# Salt rejection of a solution-diffusion reverse-osmosis membrane

A fab draws its make-up water from the sea, and a reverse-osmosis membrane is the first barrier to the salt. The six problems below derive the salt rejection from the transport of water and salt through the membrane, then evaluate it for a model seawater at 60 bar.

**Conventions.** Fluxes are positive from feed to permeate. $J$ is the volume of permeate per membrane area and time, a velocity. $c_b$, $c_m$ and $c_p$ are the molar salt concentrations in the bulk feed, in the feed solution at the membrane surface, and in the permeate. The differences $\Delta p = p_f - p_p$ and $\Delta\pi = \pi_m - \pi_p$ are feed side minus permeate side, with $\pi_m$ taken at the membrane surface. The intrinsic rejection is $R = 1 - c_p/c_m$, and the salt passage is $1-R$. The gas constant is written $R_g$ to keep it apart from the rejection.

**Premises.** The state is steady and isothermal. Water and salt cross the membrane by independent diffusion, without pores or convection. The salt contributes no volume.

## Problem 1: The water flux

Water dissolves in a membrane of thickness $l$ and diffuses through it with constant diffusivity $D_w$. Both faces are in equilibrium with the adjoining solutions. The pressure inside the membrane is uniform and equal to $p_f$. Water has the same constant molar volume $V$ in the solutions and in the membrane, and its chemical potential in the membrane depends on its concentration $C$ there as $R_gT\ln C$. Find the water flux, and its form for small driving forces.

### Solution

The osmotic pressure $\pi$ of a solution is defined by the lowering of the water's chemical potential, so in solution

$$\mu = \mu^0 + V(p - \pi).$$

In the membrane, where the pressure is $p_f$,

$$\mu = \mu^0 + R_gT\ln\frac{C}{C^*} + Vp_f .$$

Here $C^*$ is the concentration in a membrane that is in equilibrium with pure water at the same pressure.

At the feed face the solution has pressure $p_f$ and osmotic pressure $\pi_m$. Equating the two potentials cancels $p_f$ and leaves

$$C_1 = C^* e^{-V\pi_m/R_gT}.$$

At the permeate face the solution has pressure $p_p$, but the membrane still has pressure $p_f$. The difference remains in the exponent:

$$C_2 = C^* e^{-V(\Delta p+\pi_p)/R_gT}.$$

The applied pressure therefore acts by lowering the water concentration at the permeate face. This creates the gradient along which water diffuses.

Fick's law gives the molar flux $D_w(C_1-C_2)/l$. Multiplying by $V$ turns it into a volume flux:

$$J = A\,\frac{R_gT}{V}\left[e^{-V\pi_m/R_gT} - e^{-V(\Delta p+\pi_p)/R_gT}\right],\qquad A = \frac{D_wC^*V^2}{l\,R_gT}.$$

When both exponents are small compared with 1, the exponentials are expanded to first order. The constant terms cancel and

$$J = A(\Delta p - \Delta\pi).$$

The next order multiplies this result by

$$1 - \frac{V(\pi_m+\Delta p+\pi_p)}{2R_gT},$$

so the linear law slightly overestimates the flux when the exponents are small. The quantity $\Delta p-\Delta\pi$ is the net driving pressure, and $A$ is the water permeability.

## Problem 2: From two fluxes to one rejection

Salt enters the membrane in proportion to its concentration in the adjoining solution, with the same partition coefficient $K_s$ at both faces. It diffuses with constant diffusivity $D_s$. The permeate consists of what has crossed the membrane at the point considered. Find $R$ for a given $J>0$.

### Solution

The salt concentrations just inside the two faces are $K_sc_m$ and $K_sc_p$. Fick's law gives the molar salt flux

$$J_s = B(c_m-c_p),\qquad B=\frac{D_sK_s}{l}.$$

No pressure appears in this law: the salt has no molar volume, so the pressure does no work on it. The salt permeability $B$ has the unit of a velocity, like $J$.

The permeate concentration is not a free quantity. During a time $t$, an area $S$ delivers the salt amount $J_sSt$ in the volume $JSt$. Their ratio is the concentration of the permeate:

$$c_p = \frac{J_s}{J}.$$

Inserting the salt flux gives $Jc_p = B(c_m-c_p)$, hence

$$c_p = \frac{B}{J+B}\,c_m .$$

The intrinsic rejection follows directly:

$$\boxed{R = 1-\frac{c_p}{c_m} = \frac{J}{J+B}}$$

The rejection depends on the ratio of two velocities. At $J=B$ it equals one half. For $J$ much larger than $B$, the salt passage $1-R = B/(J+B)$ approaches $B/J$, so doubling the water flux then nearly halves the salt passage.

The surface concentration $c_m$ has cancelled from the explicit formula. It still acts through $J$, because it sets the osmotic pressure that the feed pressure must overcome.

## Problem 3: What the net driving pressure does

Write $P=\Delta p-\Delta\pi$ for the net driving pressure.

1. Show how $R$ depends on $P$ in the linear law.
2. Decide whether a higher $P$ reduces the amount of salt that crosses at fixed $c_m$.
3. Find the net pressure needed for a chosen rejection. Evaluate it for a model membrane with assumed permeabilities $A=$ 0.3 µm/(s bar) and $B=$ 0.02 µm/s.
4. Examine the limit of large pressure.

### Solution

**1.** With $J=AP$,

$$R=\frac{AP}{AP+B},\qquad \frac{dR}{dP}=\frac{AB}{(AP+B)^2}>0.$$

The rejection rises from 0 at $P=0$ and tends to 1 as $P\to\infty$. Its slope falls as $P$ grows, so each further bar adds less than the one before.

**2.** The salt flux is

$$J_s = B(c_m-c_p)=Bc_mR .$$

At fixed $c_m$ it rises together with $R$ and tends to $Bc_m$. A higher pressure thus lets more salt through, not less. The permeate becomes purer because the water flux grows by a larger factor than the salt flux and dilutes the salt.

**3.** Solving $R=AP/(AP+B)$ for the pressure gives

$$P=\frac{B}{A}\,\frac{R}{1-R}.$$

For the model membrane $B/A$ is 0.0667 bar, and the required net pressures are:

| Intrinsic rejection (%) | Net driving pressure (bar) |
|---:|---:|
| 99 | 6.60 |
| 99.5 | 13.3 |
| 99.9 | 66.6 |

From the first row to the last, the salt passage falls by a factor of 10 and the net pressure rises by a factor of 10.1. These pressures come on top of the osmotic pressure difference.

**4.** The limit $R\to1$ belongs to the linear water law. In the exponential law of Problem 1, the first exponential is at most 1 and the second is positive. The flux therefore stays below $AR_gT/V$, and since $R$ increases with $J$,

$$1-R > \frac{1}{1+AR_gT/(BV)}.$$

At 298 K and with an assumed molar volume $V=$ 18 cm³/mol, this floor of the salt passage is 4.84 × 10⁻⁵ for the model membrane. Diffusion down a concentration gradient cannot exceed the flux reached when the water concentration at the permeate face falls to zero.

## Problem 4: The osmotic pressure depends on the rejection

The formula $R=J/(J+B)$ needs $J$, while $J$ needs $\Delta\pi$, which depends on $c_p$ and therefore on $R$. Close this loop for a fixed $c_m$. The salt is fully dissociated into two ions and the solutions are ideal and dilute, so that van 't Hoff's law $\pi=2R_gTc$ holds. Show that the rejection rises with the applied pressure $\Delta p$.

### Solution

The osmotic pressure difference is

$$\Delta\pi = 2R_gT(c_m-c_p)=\pi_mR,\qquad \pi_m=2R_gTc_m .$$

A membrane that leaks salt thus feels less than the full osmotic pressure of the feed. Inserting $R=J/(J+B)$ into the linear water law and solving for the applied pressure gives

$$\Delta p=\frac{J}{A}+\pi_m\frac{J}{J+B}.$$

The first term drives water through the membrane. The second balances the osmotic pressure difference. Both increase with $J$, so each $\Delta p>0$ belongs to one positive $J$, and this $J$ increases with $\Delta p$. Since $R$ increases with $J$, the rejection also rises with the applied pressure.

Multiplying by $A(J+B)$ and collecting powers of $J$ gives

$$J^2-GJ-AB\,\Delta p=0,\qquad G=A(\Delta p-\pi_m)-B .$$

The product of the two roots is $-AB\,\Delta p<0$, so one root is positive:

$$J=\frac{G+\sqrt{G^2+4AB\,\Delta p}}{2}.$$

**Numerical step.** The model seawater is a solution of such a salt with an assumed concentration $c_b=$ 600 mol/m³ at 298 K. Its osmotic pressure by van 't Hoff's law is 29.7 bar. If the surface concentration equals this bulk value, then at $\Delta p=$ 60 bar the flux is 9.10 µm/s and the intrinsic rejection is 99.78 %. The next problem removes the assumption $c_m=c_b$.

## Problem 5: Salt accumulates at the membrane

Between the bulk feed and the membrane lies a stagnant film of thickness $\delta$, in which salt has the constant diffusivity $D_f$. Water flows through the film toward the membrane with velocity $J$. Find $c_m$. Then find how the observed rejection $R_o=1-c_p/c_b$, which refers to the bulk feed, depends on the flux.

### Solution

Let $y$ run from the bulk edge of the film, $y=0$, to the membrane, $y=\delta$. Convection carries salt toward the membrane and diffusion carries it back. In the steady state their sum equals the salt flux that leaves with the permeate:

$$Jc-D_f\frac{dc}{dy}=Jc_p .$$

With $c(0)=c_b$ the solution is

$$c(y)-c_p=(c_b-c_p)e^{Jy/D_f}.$$

At the membrane, with the mass-transfer coefficient $k=D_f/\delta$,

$$c_m-c_p=(c_b-c_p)e^{J/k}.$$

For $J>0$ and $c_p<c_b$, the surface concentration exceeds the bulk value. The balance of Problem 2 then reads

$$Jc_p=B(c_b-c_p)e^{J/k}.$$

Dividing by $J(c_b-c_p)$ gives the ratio $c_p/(c_b-c_p)=(1-R_o)/R_o$, and so

$$R_o=\frac{1}{1+\dfrac{B}{J}e^{J/k}}.$$

The flux enters twice. The factor $1/J$ expresses dilution of the permeate, and the factor $e^{J/k}$ expresses accumulation at the surface. The logarithm of their product has the derivative

$$\frac{d}{dJ}\left(\frac Jk-\ln J\right)=\frac1k-\frac1J .$$

It is negative for $J<k$ and positive for $J>k$. The observed rejection therefore rises up to $J=k$ and falls beyond it. Its maximum is

$$R_{o,\max}=\frac{1}{1+eB/k},$$

where $e$ is the base of the natural logarithm.

The intrinsic rejection keeps the form $J/(J+B)$, because its derivation used the concentration at the membrane surface. It continues to rise where the observed rejection falls. A reading taken against the bulk feed must therefore be converted before it is compared with $J/(J+B)$.

The water flux $J$ is varied in the plot of the two salt passages, $1-R$ and $1-R_o$, with $B=$ 0.02 µm/s from Problem 3 and an assumed mass-transfer coefficient $k=$ 40 µm/s held fixed. At small flux the curves nearly coincide. Toward larger flux they separate: the observed salt passage has its minimum at $J=k$ and then rises, while the intrinsic one keeps falling.

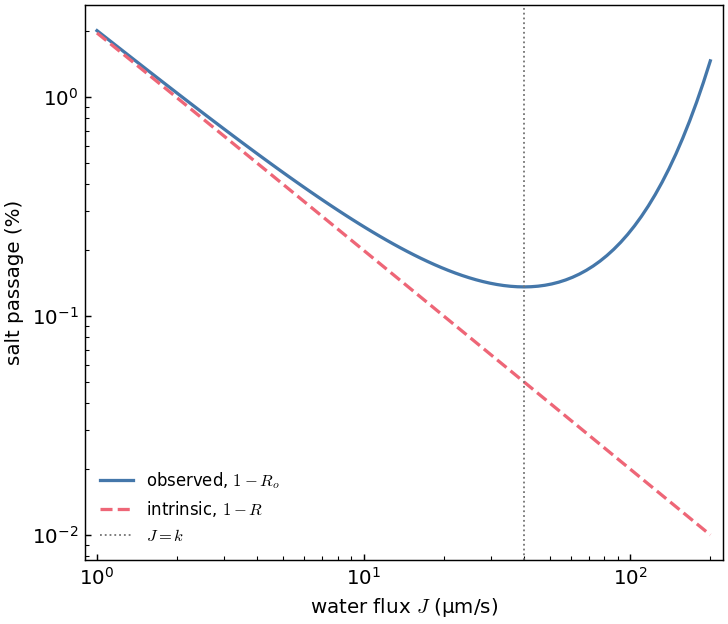

## Problem 6: Seawater feed at 60 bar

The model seawater of Problem 4 reaches the membrane of Problem 3 at a pressure 60 bar above that of the permeate. The film has an assumed mass-transfer coefficient $k=$ 40 µm/s. Consider a point at the feed inlet, where the bulk concentration is still $c_b$. Find the flux, the permeate concentration and both rejections. Compare with 50 bar and 70 bar, and check the linear water law.

### Solution

**Equation for the flux.** The osmotic pressure difference is $2R_gT(c_m-c_p)$. Problem 5 supplies

$$c_m-c_p=(c_b-c_p)e^{J/k}=c_bR_oe^{J/k}=\frac{c_bJ}{Je^{-J/k}+B}.$$

With $\pi_b=2R_gTc_b$, the water law becomes

$$\Delta p=\frac JA+\pi_b\,\frac{J}{Je^{-J/k}+B}.$$

The derivative of the last fraction is

$$\frac{B+(J^2/k)e^{-J/k}}{(Je^{-J/k}+B)^2}>0.$$

The right-hand side thus increases from zero without bound, and each applied pressure belongs to one flux. The equation is solved numerically.

**Result at 60 bar.** The flux is $J=$ 7.32 µm/s. The surface concentration is 720 mol/m³, compared with 600 mol/m³ in the bulk. The osmotic pressure difference is 35.6 bar, which leaves a net driving pressure of 24.4 bar. The intrinsic rejection is

$$R=\frac{J}{J+B},\quad\text{with the value}$$

**99.73 %**.

The permeate contains 1.96 mol/m³ of salt, and the observed rejection is 99.67 %. The film lowers the flux from the 9.10 µm/s of Problem 4, and the intrinsic rejection falls with it.

**Effect of pressure.** The same equation gives:

| $\Delta p$ (bar) | $J$ (µm/s) | $1-R$ (%) | $1-R_o$ (%) | $c_p$ (mol/m³) | $Jc_p$ (mol/(m² s)) |
|---:|---:|---:|---:|---:|---:|
| 50 | 4.95 | 0.402 | 0.455 | 2.73 | 1.35 × 10⁻⁵ |
| 60 | 7.32 | 0.272 | 0.327 | 1.96 | 1.44 × 10⁻⁵ |
| 70 | 9.67 | 0.206 | 0.263 | 1.58 | 1.52 × 10⁻⁵ |

Both salt passages fall as the pressure rises. For the observed one this follows from Problem 5, because all three fluxes lie below $k$. The last column rises: more salt crosses the membrane at the higher pressure, but it arrives in a still larger volume of water.

**Check of the linear law.** With the surface and permeate concentrations held at their values for 60 bar, the exponential law of Problem 1 gives a flux 3.4 % below the linear one. Inserted into $J/(J+B)$, this lower flux gives an intrinsic rejection of 99.72 %.

The values are those of the model membrane and the model seawater. The local permeate concentration follows from the intrinsic rejection as $c_p=(1-R)c_m$, with the surface concentration, and from the observed rejection as $c_p=(1-R_o)c_b$, with the bulk concentration.